Depletion field and capacitance intercept with incompletely ionised acceptors

1. Model and result

When acceptors are partly neutral in the bulk, a Schottky contact has to remove two populations of holes: the free ones and those bound to acceptors. Both enter the field at the contact and the intercept of the 1/C² plot. We derive these quantities twice, from Poisson's equation and from a free-energy balance.

The metal fills x < 0. The semiconductor fills x > 0 and has permittivity ε, a uniform acceptor density Nₐ, no donors and no conduction electrons. The elementary charge e is positive, and kT is the thermal energy. An acceptor is either ionised, with charge −e, or neutral, holding one hole in one of g states of binding energy Eₐ. Free holes, of density p, obey Boltzmann statistics with effective density of states Nᵥ. Their density in the neutral bulk is p₀, and we abbreviate

p₁ = (Nᵥ/g) exp(−Eₐ/kT).   (1)

The potential φ(x) is zero in the bulk and positive in the depletion layer. The band bending in units of kT is u = eφ/kT, and the field is F = −dφ/dx. A subscript s marks values at the contact, where the potential is ψ = Vbi + V. Here Vbi is the built-in voltage and V is the bias, counted positive in reverse. The metal carries the charge Q = εFₛ per unit area. The static capacitance per unit area is C = dQ/dψ, with free and bound holes in equilibrium with the bulk at every value of ψ.

We shall show that

F² = (2kT/ε) {Nₐ ln[(p₁ exp(u) + p₀)/(p₁ + p₀)] − p₀[1 − exp(−u)]},   (2)

and that at large band bending

1/C² = 2(V + Vbi − Δ)/(eεNₐ),   (3)

Δ = (kT/e)δ,   δ = ln(1 + p₀/p₁) + p₀/Nₐ.   (4)

The slope of this line gives the total acceptor density Nₐ. The line extrapolates to zero at a forward bias V₀ = Vbi − Δ.

2. First derivation: mass action and Poisson's equation

Step 1: the space charge. Let Nᵢ be the density of ionised acceptors. The law of mass action for the release of a hole from a neutral acceptor reads pNᵢ/(Nₐ − Nᵢ) = p₁, so that

Nᵢ = Nₐp₁/(p₁ + p).

Neutrality of the bulk requires Nᵢ = p₀. Solving the quadratic gives p₀ and the ionised fraction f of the bulk:

p₀ = [√(p₁² + 4Nₐp₁) − p₁]/2,   f = p₀/Nₐ = p₁/(p₁ + p₀).   (5)

In the depletion layer p = p₀ exp(−u). The charge density is ρ = −eN, where

N(u) = Nᵢ − p = Nₐp₁ exp(u)/[p₁ exp(u) + p₀] − p₀ exp(−u).   (6)

N rises from zero in the bulk towards Nₐ at large u.

Step 2: the field. Poisson's equation is ε dF/dx = −eN. Multiply it by F and use du/dx = −eF/kT:

d(εF²/2)/dx = −eNF = kT N du/dx.

Both F and u vanish in the bulk, so integration from there gives

εF²/2 = kT G(u),   (7)

where G(u) is the integral of N from 0 to u. In the first term of (6) the numerator is Nₐ times the derivative of the denominator, so that term integrates to a logarithm. The second term is a simple exponential. Hence

G(u) = Nₐ ln[(p₁ exp(u) + p₀)/(p₁ + p₀)] − p₀[1 − exp(−u)].   (8)

Equations (7) and (8) together are (2).

Step 3: the capacitance at any bending. Differentiating (7) at the contact gives εFₛ dFₛ/duₛ = kT N. With Q = εFₛ and dψ = (kT/e) duₛ, this becomes

C = eN/Fₛ,   1/C² = 2kT G/(e²εN²).   (9)

Here and in the next step G, N and N′ = dN/du are taken at uₛ. Differentiate once more, and divide the slope by the value 2/(eεNₐ) that appears in (3). The resulting slope ratio is

σ = (eεNₐ/2) d(1/C²)/dψ = (Nₐ/N)(1 − 2GN′/N²).   (10)

Step 4: large bending. Let t = (p₀/p₁) exp(−uₛ), the ratio of neutral to ionised acceptors at the contact. Taking the factor p₁ exp(uₛ) out of the numerator of the logarithm in (8), we obtain without approximation

G = Nₐ(uₛ − δ) + Nₐ ln(1 + t) + p₁t,
N = Nₐ/(1 + t) − p₁t,
N′ = Nₐt/(1 + t)² + p₁t,

with δ as in (4). Define η = t(1 + p₁/Nₐ). Since ln(1 + t) < t and 1/(1 + t) > 1 − t, the quantity G/Nₐ exceeds uₛ − δ by less than η, and N/Nₐ falls short of 1 by less than η. To first order in η, equation (10) gives

σ = 1 − η[2(uₛ − δ) − 1].

Using (5), we can write η = (1 − f + f²) exp(−f) exp[−(uₛ − δ)], which is smaller than exp[−(uₛ − δ)]. Large bending therefore means uₛ − δ ≫ 1: the bending is counted from δ. In that range G tends to Nₐ(uₛ − δ), N to Nₐ and σ to 1. Equations (7) and (9) become

Fₛ² = 2eNₐ(ψ − Δ)/ε,   1/C² = 2(ψ − Δ)/(eεNₐ),   (11)

and the second of these is (3).

3. Second derivation: free energy and a virtual displacement

This route finds the field from the condition that the depletion layer gains no free energy by moving.

Step 1: the quantity to minimise. Let m be the density of bound holes, so that ρ = e(p + m − Nₐ). Measure hole energies from the local valence-band edge, which gives a bound hole the energy −Eₐ, and let μ be the chemical potential of holes in the bulk. Let b(p, m) be the Helmholtz free energy of the holes per unit volume, without electrostatic energy, minus μ(p + m). Material that contains no holes has b = 0, and the neutral bulk has b = b₀.

With the contact held at ψ, the equilibrium distribution of holes minimises the free energy per unit area

J = ∫ (b − b₀ + εF²/2) dx − ψQ.   (12)

The integral runs over the semiconductor, and ψQ is the work supplied in charging the contact at fixed potential. Gauss's law ties F and Q to the holes: εF(x) is minus the charge per unit area lying beyond x.

Step 2: the local condition. Add a small charge q per unit area, in the form of holes, at depth x. Then Q changes by −q, and the field between the contact and x changes by −q/ε. The field energy changes by −q(ψ − φ) and the last term of (12) by +qψ, which add up to qφ.

At each point, therefore, p and m minimise b + ρφ at the local potential. This minimum is the grand potential per unit volume, ω. It equals −kT times the logarithm of the grand partition function per unit volume.

Step 3: counting states. An ionised acceptor has the electrostatic energy −eφ and hence the statistical weight exp(u). A neutral acceptor has no electrostatic energy, and its g states have the total weight g exp[(μ + Eₐ)/kT]. With p₀ = Nᵥ exp(μ/kT) and definition (1), this weight is p₀/p₁. Each acceptor thus contributes the factor exp(u) + p₀/p₁ to the partition function.

The free holes form an ideal gas, for which the logarithm of the grand partition function per unit volume is Nᵥ exp[(μ − eφ)/kT] = p₀ exp(−u). The contributions of independent subsystems add:

ω(u) = −kT {p₀ exp(−u) + Nₐ ln[exp(u) + p₀/p₁]}.   (13)

The charge density is dω/dφ. Setting it to zero at u = 0 gives p₀ = Nₐp₁/(p₁ + p₀), which fixes μ and agrees with (5).

Step 4: moving the layer. Shift the whole hole distribution deeper by a small distance d. Fill the gap that opens at the contact with a slab having the contact values of p and m. Because the acceptors are uniform, this is a rearrangement of holes in the same crystal.

The shifted part keeps its fields, since each of its points has the same charge beyond it as before. Its contribution to the integral in (12) is unchanged. To first order in d there are three changes:

• The new slab adds (bₛ − b₀)d.
• The field in the slab adds (εFₛ²/2)d.
• The charge on the metal changes by −ρₛd, so the term −ψQ adds ρₛψd.

A shift towards the contact gives the same terms with opposite sign. At a minimum of J their sum must therefore vanish. Since bₛ + ρₛψ = ω(uₛ) and b₀ = ω(0), we find

εFₛ²/2 = ω(0) − ω(uₛ).   (14)

Inserting (13) gives

εFₛ²/2 = kT {Nₐ ln[(exp(uₛ) + p₀/p₁)/(1 + p₀/p₁)] − p₀[1 − exp(−uₛ)]}.

This is (2) at the contact. The material beyond any plane x solves the same minimum problem with φ(x) in place of ψ, so the relation holds at every depth.

Step 5: the intercept. Equation (13) can be written as

ω(u) = −kTNₐu − kT {p₀ exp(−u) + Nₐ ln[1 + (p₀/p₁) exp(−u)]}.

At large bending the braces and their derivative decay as exp(−u). What remains is ω(uₛ) = −eNₐψ, the value for a slab emptied of holes. In the bulk the same expression gives

ω(0) = −kT [p₀ + Nₐ ln(1 + p₀/p₁)] = −eNₐΔ.

With Q = εFₛ, equation (14) becomes

ψ = Δ + Q²/(2eεNₐ).   (15)

Then 1/C = dψ/dQ = Q/(eεNₐ). Squaring and eliminating Q² with (15) gives (3).

This route also gives Δ a meaning. Emptying neutral material raises b from −eNₐΔ to zero, so eΔ is the free energy needed per acceptor to pass all the holes to the bulk reservoir. The bound holes account for kT ln(1 + p₀/p₁) of it and the free holes for kT p₀/Nₐ.

4. What each route assumes

Both routes use the model of section 1: a planar contact, a layer thick enough to contain a neutral bulk, constant ε, and a single uncompensated acceptor level whose Eₐ and g do not depend on the field. Charges interact through the mean potential φ. One hole Fermi level extends from the bulk to the contact, and the acceptor occupation follows each change of bias, which is what makes C static. The relation ψ = Vbi + V takes the barrier height as fixed and puts the whole bias across the depletion layer. Equation (2) holds at any depleting bias under these premises, while (3) also needs uₛ − δ ≫ 1.

The first route takes the mass-action law and the Boltzmann profile of the holes as inputs, and uses Poisson's equation in differential form. Its key premise is that the charge density depends on position through u alone, which turns the integral over x into an integral over u. It needs no expression for a free energy.

The second route takes the energies and degeneracies of the states as inputs, together with Gauss's law, the field energy and the minimum principle. Its key premises are that b depends on the local densities and not on their gradients, and that the crystal is unchanged by a shift. It solves no differential equation, and it yields the constant p₁ from the counting of states. Its intercept follows from two states of the material, the neutral bulk and the empty slab.

5. From the intercept to the barrier height

By (5), 1 + p₀/p₁ = 1/f, so

δ = f − ln f.   (16)

Full ionisation, f = 1, gives Δ = kT/e. Because dδ/df = 1 − 1/f is negative for f < 1, incomplete ionisation makes Δ larger and puts V₀ further below Vbi.

Define the hole barrier Φ so that eΦ is the height of the Fermi level above the valence-band edge at the contact at zero bias. In the bulk that height is kT ln(Nᵥ/p₀), so

Φ = Vbi + (kT/e) ln(Nᵥ/p₀) = V₀ + (kT/e)[ln(Nᵥ/p₀) + δ].   (17)

Equation (5) implies Nₐf² = p₁(1 − f). Together with (1) and (16), this turns (17) into

Φ = V₀ + Eₐ/e + (kT/e)[ln g + f − ln(1 − f)].   (18)

For f ≪ 1 the intercept thus tends to Φ − Eₐ/e − (kT/e) ln g, independent of Nₐ. Evaluating (17) as though the acceptors were fully ionised, with p₀ = Nₐ and δ = 1, underestimates Φ by (kT/e)(f − 1 − 2 ln f).

6. A model boron-doped diamond diode

Take T = 300 K and the static dielectric constant of diamond, 5.7 (compiled value, Ioffe Institute). The other parameters are assumed: Nₐ = 10¹⁷ cm⁻³, Eₐ = 0.35 eV, g = 4, Nᵥ = 10¹⁹ cm⁻³ and Φ = 1.5 V. The results are those of this model.

Equations (1) and (5) give p₁ = 3.30 × 10¹² cm⁻³ and p₀ = 5.73 × 10¹⁴ cm⁻³, so 0.573 % of the bulk acceptors are ionised. Then δ = 5.17 and Δ = 134 mV, against kT/e = 25.9 mV for full ionisation. The built-in voltage is 1.247 V and the intercept is V₀ = 1.114 V.

Equations (2), (9) and (10) give the following values. The last row is zero bias, and the others lie in forward bias.

uₛ | ψ (V) | Fₛ (kV/cm) | C (nF/cm²) | σ
2 | 0.052 | 7.13 | 90.0 | -13.558
5 | 0.129 | 31.5 | 234 | -0.910
10 | 0.259 | 89.1 | 178 | 0.931
15 | 0.388 | 127 | 126 | 0.999
48.3 | 1.247 | 266 | 60.2 | 1.000

A negative σ means that C rises with the bending. The capacitance passes through a maximum at uₛ = 6.06, and σ reaches 0.99 at uₛ = 12.4, or ψ = 0.319 V. Zero bias and reverse bias therefore lie on the straight part of the plot.

As the contact potential ψ rises, with T = 300 K and Nₐ = 10¹⁷ cm⁻³ held fixed, the plotted 1/C² from (9) first falls, passes through a minimum at ψ = 0.157 V and then joins the straight line (3). This line extrapolates to zero at ψ = Δ = 134 mV. The line for fully ionised acceptors has the same slope but reaches zero at kT/e = 25.9 mV.

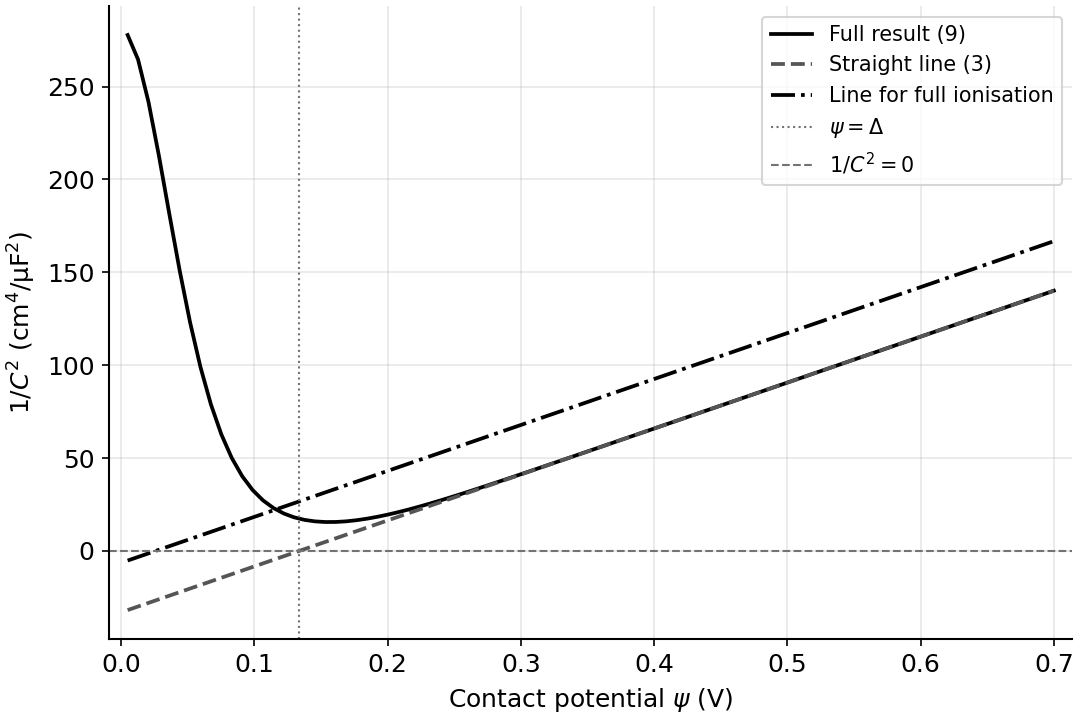

A line drawn through the values of 1/C² from (9) at zero bias and at a reverse bias of 2 V returns an acceptor density of 1.00 × 10¹⁷ cm⁻³, which is Nₐ and is 175 times the free-hole density of the bulk. Its intercept is 1.114 V. Equation (18) converts this to Φ = 1.500 V, the assumed barrier. The full-ionisation form of (17) gives 1.259 V, which is too low by 241 mV.